# Response of the pseudospin g matrix: Er³⁺ on a cubic site of CaF₂

## Question

An Er³⁺ ion ($4f^{11}$) occupies a cubic site of CaF₂, with $x,y,z$ along the cube axes. Use the following model.

- The states are those of the Hund's-rule multiplet $^4I_{15/2}$ in $LS$ coupling, and other multiplets are left out. Angular momenta are in units of $\hbar$, and the states $|m\rangle$ have Condon–Shortley phases.
- The Zeeman energy is $\mu_B\mathbf B\cdot\mathbf M$ with $\mathbf M=\mathbf L+2\mathbf S$. Within the multiplet $\mathbf M=g_J\mathbf J$, with $g_J=6/5$.
- The crystal field is $H_c=b_4A_4+b_6A_6$, with the assumed values $b_4$ = −0.03 meV and $b_6$ = 0.06 meV.
- The Zeeman energy is small compared with the distance from a doublet to other levels, and the doublet is treated to first order in $B$. The reference field is 0.1 T along [001]. Splittings are quoted as $\nu=\Delta E/h$.
- The strain at the site equals the macroscopic linear elastic strain. The compiled elastic constants of CaF₂ are $C_{11}$ = 164 GPa and $C_{12}$ = 44 GPa (Råsander 2015).

With $X=J(J+1)$, $K=J_+^4+J_-^4$ and braces for the anticommutator, the cubic operators are

$$A_4=\tfrac1{60}\left[35J_z^4-(30X-25)J_z^2+3X^2-6X+\tfrac52K\right],$$

$$\begin{aligned}A_6=\tfrac1{13860}\big[&231J_z^6-(315X-735)J_z^4+(105X^2-525X+294)J_z^2\\&-5X^3+40X^2-60X-\tfrac{21}4\{11J_z^2-X-38,\,K\}\big].\end{aligned}$$

Results that rest on assumed parameters, including the order of the levels, belong to the model.

**(a)** Find the basis-independent content of the g matrix of a doublet, and the splitting of the lowest doublet.

For each change below, starting from this reference state, predict the sign and size of the effect on the splitting. Then calculate it.

**(b)** The second basis state of the doublet is multiplied by $i$. Separately, the field is turned to [111].

**(c)** A hydrostatic pressure of 1 GPa is applied. Assume $b_4\propto a^{-5}$ and $b_6\propto a^{-7}$, where $a$ is the lattice constant.

**(d)** The parameter $b_4$ is tripled at fixed $b_6$.

**(e)** The orbital moment is reduced, $\mathbf M=k\mathbf L+2\mathbf S$, with an assumed $k$ = 0.98.

**(f)** A compressive stress of 100 MPa acts along [001]. Assume that $b_4$ and $b_6$ stay fixed and that the strain adds a term $DQ$, where $Q=3J_z^2-X$ and $D=G(\varepsilon_{zz}-\varepsilon_{xx})$, with an assumed $G$ = 1 meV.

**(g)** The ion is replaced by Ce³⁺ ($^2F_{5/2}$) or Yb³⁺ ($^2F_{7/2}$), each restricted to that multiplet.

**(h)** The ion is replaced by Tm³⁺ ($^3H_6$), first on the cubic site and then with an axial term $DQ$. For the calculation take the doublet that the axial term splits from the $\Gamma_4$ triplet, whatever its place in the order of the levels.

## Solution

### (a) Observables and reference state

**The g matrix.** Let $|+\rangle,|-\rangle$ be an orthonormal basis of a doublet that time reversal maps onto itself. The operator $\mathbf M$ is odd under time reversal, so its $2\times2$ matrices are traceless. In terms of the Pauli matrices,

$$M_i=\tfrac12\sum_j g_{ij}\sigma_j ,\tag{1}$$

with real $g_{ij}$. The first index refers to space and the second to the pseudospin. The Zeeman matrix is $\tfrac12\mu_B(g^T\mathbf B)\cdot\boldsymbol\sigma$, with eigenvalues $\pm\tfrac12\mu_B|g^T\mathbf B|$. The splitting is therefore

$$\Delta E=\mu_B\sqrt{\mathbf B\cdot gg^T\,\mathbf B}.\tag{2}$$

A unitary change of basis turns the Pauli matrices by a proper rotation $R$ and replaces $g$ by $gR$. This preserves $gg^T$ and

$$\det g=-4i\,\mathrm{Tr}(M_xM_yM_z).\tag{3}$$

Since $(\det g)^2=\det(gg^T)$, the determinant adds one sign to the information in $gg^T$. Conversely, if nonsingular matrices $g$ and $g'$ agree in $gg^T$ and in this sign, then $g^{-1}g'$ is a proper rotation. Hence $gg^T$ and the sign of $\det g$ are the whole basis-independent content.

**Cubic symmetry.** A rotation of the site group maps the doublet onto itself, so it leaves $gg^T$ invariant. On a cubic site $gg^T$ is thus a multiple of the unit matrix.

Let $\Gamma_6$ be the representation of the cubic double group carried by a spin $1/2$, $\Gamma_7$ the other two-dimensional spinor representation, and $\Gamma_8$ the quartet. For $J=15/2$ the character $\sin[(J+\tfrac12)\varphi]/\sin(\varphi/2)$ is 16 for the identity, $-1$ for the eight threefold rotations and 0 for the twofold and fourfold ones. On the first two classes the doublets have characters $(2,1)$ and the quartet has $(4,-1)$. The multiplicities are $(32-8)/24=1$ and $(64+8)/24=3$, so the multiplet contains $\Gamma_6+\Gamma_7+3\Gamma_8$.

A representation that occurs once spans a subspace fixed by its projection operator. The states of both doublets are therefore independent of $b_4$ and $b_6$.

The fourfold axis sorts the states by $m$ modulo 4. Build $|+\rangle$ from $m\equiv1/2$ for $\Gamma_6$ and from $m\equiv5/2$ for $\Gamma_7$, and obtain $|-\rangle$ by replacing each $m$ with $-m$. Then $\langle+|J_-|-\rangle=0$, and (1) gives

$$g=g_J\,\mathrm{diag}(t,t,2s),\qquad s=\langle+|J_z|+\rangle,\quad t=\langle+|J_+|-\rangle .$$

Isotropy requires $|t|=2|s|$. Reversing the sign of $|-\rangle$ reverses $t$, so the basis can be chosen such that

$$g=g_0\mathbf 1,\qquad g_0=2g_Js,\qquad\det g=g_0^3.\tag{4}$$

In this basis the Heisenberg equation reads

$$\frac{d\langle\mathbf M\rangle}{dt}=\frac{g_0\mu_B}{\hbar}\,\mathbf B\times\langle\mathbf M\rangle ,\tag{5}$$

so the sign of $\det g$ gives the sense in which the moment precesses.

Within a Kramers doublet a time-even Hermitian operator is a multiple of the unit matrix. Cubic symmetry makes this multiple the same for $J_x^2$, $J_y^2$ and $J_z^2$, which gives

$$\langle J_z^2\rangle=X/3,\qquad\langle Q\rangle=0.\tag{6}$$

**The two doublets.** The states are common eigenvectors of $A_4$ and $A_6$:

$$|\Gamma_7,+\rangle=\frac{\sqrt{77}\,|\tfrac{13}2\rangle+\sqrt{65}\,|\tfrac52\rangle-\sqrt{39}\,|{-\tfrac32}\rangle-\sqrt{11}\,|{-\tfrac{11}2}\rangle}{\sqrt{192}},$$

$$|\Gamma_6,+\rangle=\frac{\sqrt7\,|\tfrac92\rangle+\sqrt{99}\,|\tfrac12\rangle+\sqrt{21}\,|{-\tfrac72}\rangle+\sqrt{65}\,|{-\tfrac{15}2}\rangle}{\sqrt{192}}.$$

Their energies are $E_7=-26b_4-312b_6$ and $E_6=294b_4-40b_6$, so that

$$E_6-E_7=320b_4+272b_6.\tag{7}$$

With the assumed parameters $\Gamma_7$ is lowest and $\Gamma_6$ lies 6.72 meV above it. Diagonalising $H_c$ places the quartets at $\Delta_1$ = 5.80 meV, $\Delta_2$ = 28.9 meV and $\Delta_3$ = 33.7 meV above $\Gamma_7$. For the lowest doublet

$$s=\frac{77\cdot13+65\cdot5-39\cdot3-11\cdot11}{2\cdot192}=\frac{17}6,\qquad g_0=\frac{17}3g_J .$$

**Result.** $g_0$ = 6.80, the determinant is positive, and $\nu$ = 9.517 GHz.

### (b) New basis, new field direction

**Prediction.** Neither change has an effect. The first replaces $g$ by $gR$, which drops out of (2). The second probes an isotropic $gg^T$.

**Calculation.** The phase factor multiplies each element $\langle+|M_i|-\rangle$ by $i$. Starting from (4), the matrices become $M_x=-\tfrac12g_0\sigma_y$ and $M_y=\tfrac12g_0\sigma_x$, so

$$g'=g_0\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix}.$$

The trace has fallen from $3g_0$ to $g_0$, and two eigenvalues have become imaginary. The trace and the eigenvalues of $g$ are therefore not observables. The invariants remain $g'g'^T=g_0^2\mathbf 1$ and $\det g'=g_0^3$.

Diagonalising the $16\times16$ matrix $H_c+\mu_B\mathbf B\cdot\mathbf M$ gives 9.517 GHz for the field along [001] and 9.517 GHz along [111].

### (c) Hydrostatic pressure

**Prediction.** The site stays cubic, so the states of $\Gamma_7$ and its splitting stay the same. The level spacings respond, because compression raises both $|b_4|$ and $b_6$. In (7) the positive $b_6$ term is the larger one and grows faster. The gap $E_6-E_7$ must widen, by a fraction greater than seven times the fractional decrease of $a$.

**Calculation.** At pressure $p$ the linear strain is

$$\varepsilon=\frac{\delta a}{a}=-\frac{p}{C_{11}+2C_{12}},$$

which is −0.397 %. To first order in $\varepsilon$, $|b_4|$ rises by 1.98 % and $b_6$ by 2.78 %. Equation (7) gives

$$\delta(E_6-E_7)=-\varepsilon\,(5\cdot320\,b_4+7\cdot272\,b_6).$$

The gap widens by 0.263 meV, or 3.91 %. The splitting contains neither parameter, so $\delta\nu=0$. Diagonalisation with the changed parameters gives 9.517 GHz.

### (d) Tripling the fourth-order parameter

**Prediction.** Each doublet keeps its own $g_0$ while $b_4$ varies. The splitting of the lowest level can change through a level crossing. By (7) the doublets cross at $b_4/b_6=-17/20$. Tripling $b_4$ takes this ratio from $-1/2$ to $-3/2$, so $\Gamma_6$ drops below $\Gamma_7$ and the response is a step.

The state $|\Gamma_6,+\rangle$ has about a third of its weight at $m=-15/2$ and about half at $m=1/2$. Its $s$ should be negative and near $-5/2$, which is smaller in magnitude than $17/6$. The splitting should fall and $\det g$ should change sign.

**Calculation.** The lowest quartet lies above the lower doublet by 5.80 meV at the start, 1.93 meV at the crossing and 5.32 meV at the end. Its energy is the lowest eigenvalue of a matrix linear in $b_4$ and is therefore concave in $b_4$. It consequently stays above the lower doublet throughout. For $\Gamma_6$,

$$s=\frac{7\cdot9+99\cdot1-21\cdot7-65\cdot15}{2\cdot192}=-\frac52,\qquad g_0=-5g_J=-6 .$$

The splitting is multiplied by $15/17$. It becomes 8.398 GHz, a change of −11.8 %. The determinant is now negative, and by (5) the moment precesses in the opposite sense. No change of basis can undo this reversal, since (3) is invariant.

The energies of the two doublets are compared with that of the lowest quartet in the figure, at fixed $b_6$ = 0.06 meV, from the reference value $b_4$ = −0.03 meV at the right end to the tripled value at the left. The doublets cross at $b_4$ = −0.051 meV, where the lowest level changes from $\Gamma_7$ to $\Gamma_6$ and its splitting steps from 9.517 GHz to 8.398 GHz. The quartet passes below $\Gamma_7$ to the left of this crossing, but it stays above the lower doublet throughout.

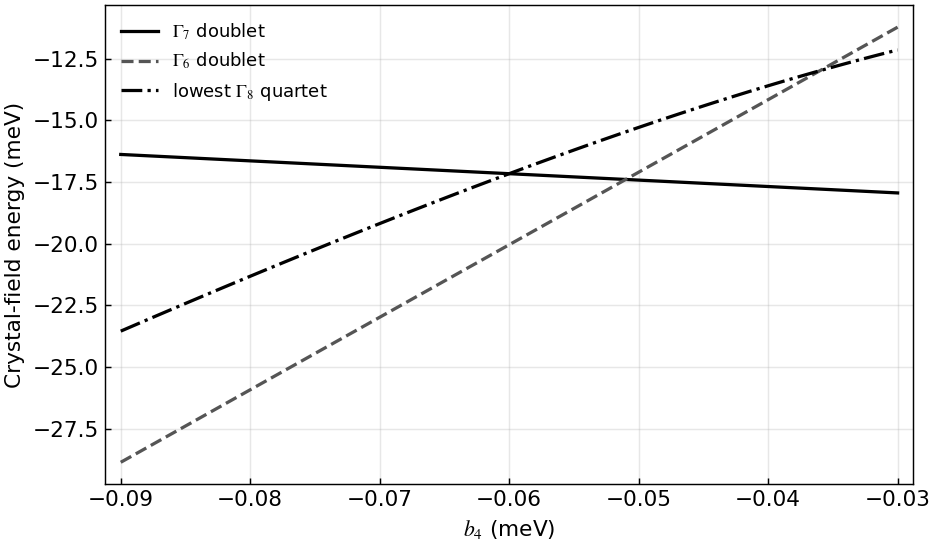

### (e) Reduced orbital moment

**Prediction.** Symmetry fixes the ratio $g_0/g_J$, so a change of $g_J$ passes proportionally into the splitting. In the state $m=15/2$, with $m_L=6$ and $m_S=3/2$, the orbit supplies six of the nine units of $M_z$. The splitting should fall by two thirds of the fractional reduction $1-k$, for every field direction.

**Calculation.** The projection theorem with $L=6$ and $S=3/2$ replaces $\mathbf L$ by $\tfrac45\mathbf J$ and $\mathbf S$ by $\tfrac15\mathbf J$. Hence

$$g_J(k)=\frac{4k+2}5,\qquad\frac{\delta\nu}{\nu}=-\frac23(1-k).$$

The change is −1.33 %, which gives $g_0$ = 6.709 and $\nu$ = 9.391 GHz. The determinant stays positive.

### (f) Uniaxial stress

**Prediction.** The site becomes tetragonal, and $DQ$ mixes the quartets into the doublet. The square roots of the principal values of $gg^T$ are now $g_\parallel$ along $z$ and $g_\perp$ across it.

Compression makes $D$ negative for positive $G$, which favours large $|m|$. On the four components of $|\Gamma_7,+\rangle$, in the order written, $Q$ has the values $63,-45,-57,27$. The component $m=13/2$ has the largest $Q$ and the largest weight, so it should gain weight and $g_\parallel$ should rise.

For the size, use $\langle J_zQ\rangle=135$ and place all three quartets at the lowest gap. First-order perturbation theory then gives the estimate

$$\delta g_\parallel\approx-4g_JD\,\frac{\langle J_zQ\rangle}{\Delta_1}.$$

One factor 2 comes from (4), and the other from the correction to both bra and ket.

Symmetry fixes the transverse response. The three operators $3J_i^2-X$ add up to zero, so their first-order effects on the splitting for a field along $z$ add up to zero. The operator with $i=z$ contributes $\delta g_\parallel$. By cubic symmetry each of the other two contributes $\delta g_\perp$. Therefore

$$\delta g_\perp=-\tfrac12\,\delta g_\parallel .\tag{8}$$

**Calculation.** For a compressive stress $p$ along $z$, Hooke's law gives $\varepsilon_{zz}-\varepsilon_{xx}=-p/(C_{11}-C_{12})$. Thus $D$ = −8.33 × 10⁻⁴ meV, and the estimate of $\delta g_\parallel$ is +0.093.

The operator $Q$ conserves $m$. It couples $|+\rangle$ to the three other eigenstates $|n\rangle$ of $H_c$ with $m\equiv5/2$, one from each quartet. The corrected state is

$$|+\rangle-D\sum_{n=1}^3|n\rangle\frac{\langle n|Q|+\rangle}{\Delta_n},$$

and $g_\parallel=2g_J\langle J_z\rangle$ changes by

$$\delta g_\parallel=-4g_JD\sum_{n=1}^3\frac{w_n}{\Delta_n},\qquad w_n=\langle+|J_z|n\rangle\langle n|Q|+\rangle .\tag{9}$$

Completeness and (6) give $\sum_nw_n=\langle J_zQ\rangle=135$. Diagonalising the $4\times4$ block yields $w_1$ = 89.5, $w_2$ = 10.9 and $w_3$ = 34.6. All three are positive. The predicted sign therefore holds, and the estimate is an upper bound on (9).

Equations (9) and (8) give $\delta g_\parallel$ = +0.0674 and $\delta g_\perp$ = −0.0337. For a field at an angle $\theta$ to $z$, equation (2) becomes $\Delta E=\mu_BB\,(g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta)^{1/2}$. To first order in $D$,

$$\delta\nu=\frac{\mu_BB}{h}\,\delta g_\parallel\,\frac{3\cos^2\theta-1}{2}.\tag{10}$$

The table compares (10) with the difference of the splittings of the $16\times16$ matrix with and without stress.

| Field direction | $\delta\nu$ from (10), MHz | $\delta\nu$ from diagonalisation, MHz |
|---|---|---|
| [001] | +94.3 | +94.2 |
| [100] | -47.2 | -47.4 |
| [111] | 0 | 0.06 |

Tension, or the opposite sign of $G$, reverses the first-order shifts. The mean $(g_\parallel+2g_\perp)/3$ keeps the cubic value $17g_J/3$ to first order in $D$.

### (g) Another Kramers ion

**Prediction.** The character formula gives $\Gamma_7+\Gamma_8$ for $J=5/2$ and $\Gamma_6+\Gamma_7+\Gamma_8$ for $J=7/2$. Each doublet occurs once, so each again has a fixed $g_0/g_J$. Since $s^2\le\langle J_z^2\rangle$, equations (4) and (6) give

$$|g_0|\le2g_J\sqrt{J(J+1)/3}.$$

The bound is 2.93 for Ce³⁺, with $g_J=6/7$, and 5.24 for Yb³⁺, with $g_J=8/7$. Both lie below the reference value 6.80. The splitting must fall for each of these doublets, whatever the cubic parameters.

**Calculation.** Each class of $m$ now contains at most two states. Diagonalising $A_4$ in these blocks, with the new $X$, gives the doublet states, and (4) gives $g_0$.

| Doublet | First basis state | $s$ | $g_0/g_J$ | $\nu$, GHz |
|---|---|---|---|---|
| $J=\tfrac52$, $\Gamma_7$ | $\sqrt{\tfrac16}\,\lvert\tfrac52\rangle-\sqrt{\tfrac56}\,\lvert-\tfrac32\rangle$ | $-\tfrac56$ | $-\tfrac53$ | 2.00 |
| $J=\tfrac72$, $\Gamma_7$ | $\sqrt{\tfrac34}\,\lvert\tfrac52\rangle-\tfrac12\,\lvert-\tfrac32\rangle$ | $\tfrac32$ | $3$ | 4.80 |
| $J=\tfrac72$, $\Gamma_6$ | $\sqrt{\tfrac7{12}}\,\lvert\tfrac12\rangle+\sqrt{\tfrac5{12}}\,\lvert-\tfrac72\rangle$ | $-\tfrac76$ | $-\tfrac73$ | 3.73 |

In the order of the table, the splitting falls by 79.0 %, 49.6 % and 60.8 %. The two $\Gamma_7$ doublets have opposite signs of $\det g$, so the symmetry label alone does not determine the sense of precession.

### (h) A non-Kramers ion

**Prediction.** The configuration $4f^{12}$ has an even number of electrons, and time reversal squares to $+1$. A doublet then has a basis of two states that are each invariant under time reversal. In this basis a time-odd Hermitian operator has a purely imaginary matrix, which is a multiple of $\sigma_y$. Thus, for some real vector $\mathbf u$,

$$\mathbf M=\tfrac12\mathbf u\,\sigma_y,\qquad gg^T=\mathbf u\mathbf u^T,\qquad\det g=0 .$$

On the cubic site $\mathbf u\mathbf u^T$ must be a multiple of the unit matrix, which forces $\mathbf u=0$. The linear splitting of a doublet vanishes in every direction.

On an axial site, meaning one with a rotation axis of order three or more, invariance of $\mathbf u\mathbf u^T$ forces $\mathbf u$ along the axis. Then

$$g_\perp=0,\qquad\Delta E=\mu_Bg_\parallel B\,|\cos\theta| .$$

**Calculation.** For $J=6$, with $g_J=7/6$, the triplet $\Gamma_4$ occurs once. Its states, which share the eigenvalue $-96$ of $A_4$, are

$$|t_0\rangle=\frac{|4\rangle-|{-4}\rangle}{\sqrt2},\qquad|t_\pm\rangle=\frac{\sqrt{22}\,|{\pm5}\rangle-\sqrt{12}\,|{\pm1}\rangle+\sqrt{30}\,|{\mp3}\rangle}{8}.$$

The expectation value of $Q$ is 6 in $|t_0\rangle$ and $-3$ in $|t_\pm\rangle$. The axial term therefore separates the doublet $|t_\pm\rangle$ from the singlet by $9|D|$. Take $9|D|$ small compared with the cubic level spacings, and lower the field until the Zeeman energy is small compared with $9|D|$.

The $m$ values of the two doublet states differ by 2 modulo 4. The operators $J_\pm$ change $m$ by 1 and have no matrix elements in the doublet, which confirms $g_\perp=0$. Along the axis,

$$\langle t_+|J_z|t_+\rangle=\frac{22\cdot5+12\cdot1-30\cdot3}{64}=\frac12,\qquad g_\parallel=g_J=\frac76 .$$

For this $\Gamma_4$ doublet, taken as an example and not as the lowest level, the slope $d\nu/dB$ is 16.3 GHz/T along the axis and zero across it. The axial slope is 82.8 % below the isotropic 95.2 GHz/T of the Er³⁺ doublet.